\section*{One surface mode behind an error-function sticking curve}

\textbf{Model.} I treat the process gas CH$_4$ arriving at a Ni(100) contact metal as a model system with one adsorption site and one classical surface mode. The mode has coordinate $q$, energy $\kappa q^2/2$ and surface temperature $T_s$. It stays fixed during an impact and shifts the sticking barrier linearly:
\begin{equation}
B=E_0-gq,\qquad g>0 .
\end{equation}
A molecule of normal kinetic energy $E_n$ sticks with probability $A$ if $E_n>B$, and otherwise returns to the gas. A finite list of barriers would make the sticking curve a staircase, so I need a continuous coordinate, and one suffices.

The Boltzmann distribution of $q$ makes $B$ Gaussian, with mean $E_0$ and variance $g^2kT_s/\kappa=W^2/2$:
\begin{equation}
p(B)=\frac{e^{-(B-E_0)^2/W^2}}{W\sqrt{\pi}},\qquad
W=g\sqrt{\frac{2kT_s}{\kappa}} .
\end{equation}
The sticking curve is $A$ times the probability that $B<E_n$:
\begin{equation}
S(E_n)=\frac{A}{2}\left[1+\operatorname{erf}\!\left(\frac{E_n-E_0}{W}\right)\right].
\end{equation}

\textbf{Thermal average.} The gas is Maxwellian at temperature $T$, and I write $\beta=1/kT$. Molecules reach the surface with weight $v_n e^{-\beta m v_n^2/2}\,dv_n$, which becomes the normalized density $\beta e^{-\beta E_n}$ in $E_n=mv_n^2/2$. For a fixed barrier the average sticking is therefore $Ae^{-\beta B}$ if $B\ge 0$, and $A$ if $B<0$. Since $q$ and $E_n$ are independent, I average over $B$ last:
\begin{equation}
\langle S\rangle=A\int_{-\infty}^{0}p(B)\,dB+A\int_{0}^{\infty}p(B)\,e^{-\beta B}\,dB .
\end{equation}
In the second integral I complete the square:
\begin{equation}
-\frac{(B-E_0)^2}{W^2}-\beta B=-\frac{(B-E_0+\beta W^2/2)^2}{W^2}-\beta E_0+\frac{\beta^2W^2}{4}.
\end{equation}
With the abbreviations
\begin{equation}
S_G=A\exp\!\left[-\frac{E_0}{kT}+\frac{W^2}{4k^2T^2}\right],\qquad
u=\frac{E_0-W^2/(2kT)}{W},
\end{equation}
the closed form is
\begin{equation}
\langle S\rangle=\frac{A}{2}\operatorname{erfc}\!\left(\frac{E_0}{W}\right)+\frac{S_G}{2}\left[1+\operatorname{erf}(u)\right].
\end{equation}

\textbf{Comparison with the general statement.} The general statement is $\langle S\rangle\simeq S_G$ for $E_0\gg W$ and $E_0\gg W^2/(2kT)$. Extending the factor $e^{-\beta B}$ to negative barriers gives $S_G$, so the relative difference is
\begin{equation}
\delta=1-\frac{\langle S\rangle}{S_G}
=\frac{A}{S_G}\int_{-\infty}^{0}p(B)\left(e^{-\beta B}-1\right)dB .
\end{equation}
The integrand is positive. Dropping the $-1$ increases the integral, which gives
\begin{equation}
0<\delta<\tfrac12\operatorname{erfc}(u).
\end{equation}
The two conditions on $E_0$ make $u$ large, so $\delta\to0$ and the general statement follows.

I define the apparent activation energy as $E_a=-\partial\ln\langle S\rangle/\partial\beta$, with $T_s$, and hence $W$, held fixed. Differentiating the closed form gives
\begin{equation}
E_a=\frac{W}{1-\delta}\left[u\left(1-\tfrac12\operatorname{erfc}(u)\right)+\frac{e^{-u^2}}{2\sqrt{\pi}}\right].
\end{equation}
For large $u$ this tends to the general value
\begin{equation}
E_G=Wu=E_0-\frac{W^2}{2kT}.
\end{equation}

\textbf{Numbers.} I assume $A=0.5$, $E_0=0.7$\,eV, $g=1.5$\,eV/\AA\ and $\kappa=10$\,eV/\AA$^2$. The surface is held at $T_s=600$\,K, which gives $W=0.153$\,eV. The results belong to this model.

\begin{center}
\begin{tabular}{ccccccc}
$T$ (K) & $u$ & $\langle S\rangle$ & $S_G$ & $\delta$ & $E_a$ (eV) & $E_G$ (eV)\\
\hline
$200$ & $0.164$ & $2.38 \times 10^{-10}$ & $3.67 \times 10^{-10}$ & $0.350$ & $0.0872$ & $0.0250$\\
$300$ & $1.64$ & $5.21 \times 10^{-9}$ & $5.24 \times 10^{-9}$ & $0.00613$ & $0.252$ & $0.250$\\
$600$ & $3.11$ & $5.81 \times 10^{-6}$ & $5.81 \times 10^{-6}$ & $1.62 \times 10^{-6}$ & $0.475$ & $0.475$
\end{tabular}
\end{center}

From the top row to the bottom row $u$ rises and $\delta$ falls. In the top row $W^2/(2kT)=0.675$\,eV lies close below $E_0$, so the condition $E_0\gg W^2/(2kT)$ is not met. There $S_G$ overestimates the sticking, and $E_G$ is smaller than $E_a$.

How far can the gas be cooled before $E_G$ no longer represents the apparent activation energy? The figure shows $E_a$ and $E_G$ against the gas temperature $T$, with the surface held at $T_s=600$\,K, $E_0=0.7$\,eV and $W=0.153$\,eV. The curves nearly coincide at $300$\,K and above, but on further cooling they separate, and $E_G$ passes through zero at $T=193$\,K while $E_a$ stays positive.

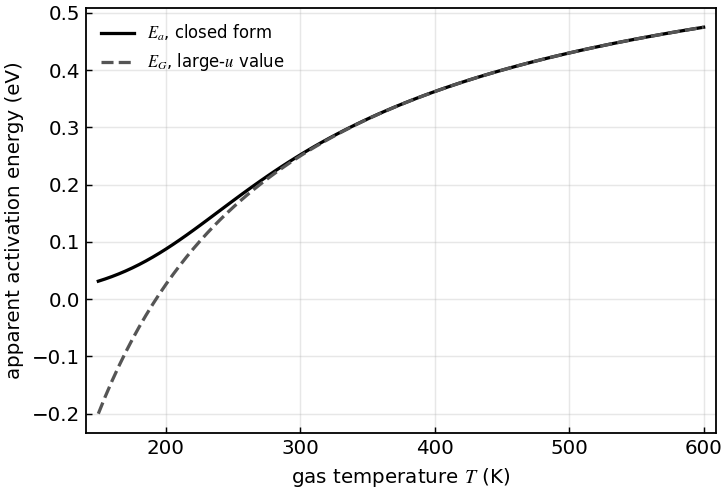

\textbf{Heating gas and surface together.} If $T_s=T$ throughout, then $W^2=2g^2kT/\kappa$ varies with temperature. In the same large-$u$ limit,
\begin{equation}
S_G=A\exp\!\left[-\frac{E_0-g^2/(2\kappa)}{kT}\right].
\end{equation}
With $A$, $E_0$, $g$ and $\kappa$ constant, the apparent activation energy is now
\begin{equation}
E_0-\frac{g^2}{2\kappa}=E_0-\frac{W^2}{4kT}.
\end{equation}
At $T=T_s=600$\,K this is $0.588$\,eV, against $E_G=0.475$\,eV when the gas temperature alone is varied. The shift $W^2/(2kT)$ thus belongs to a sticking curve of fixed width.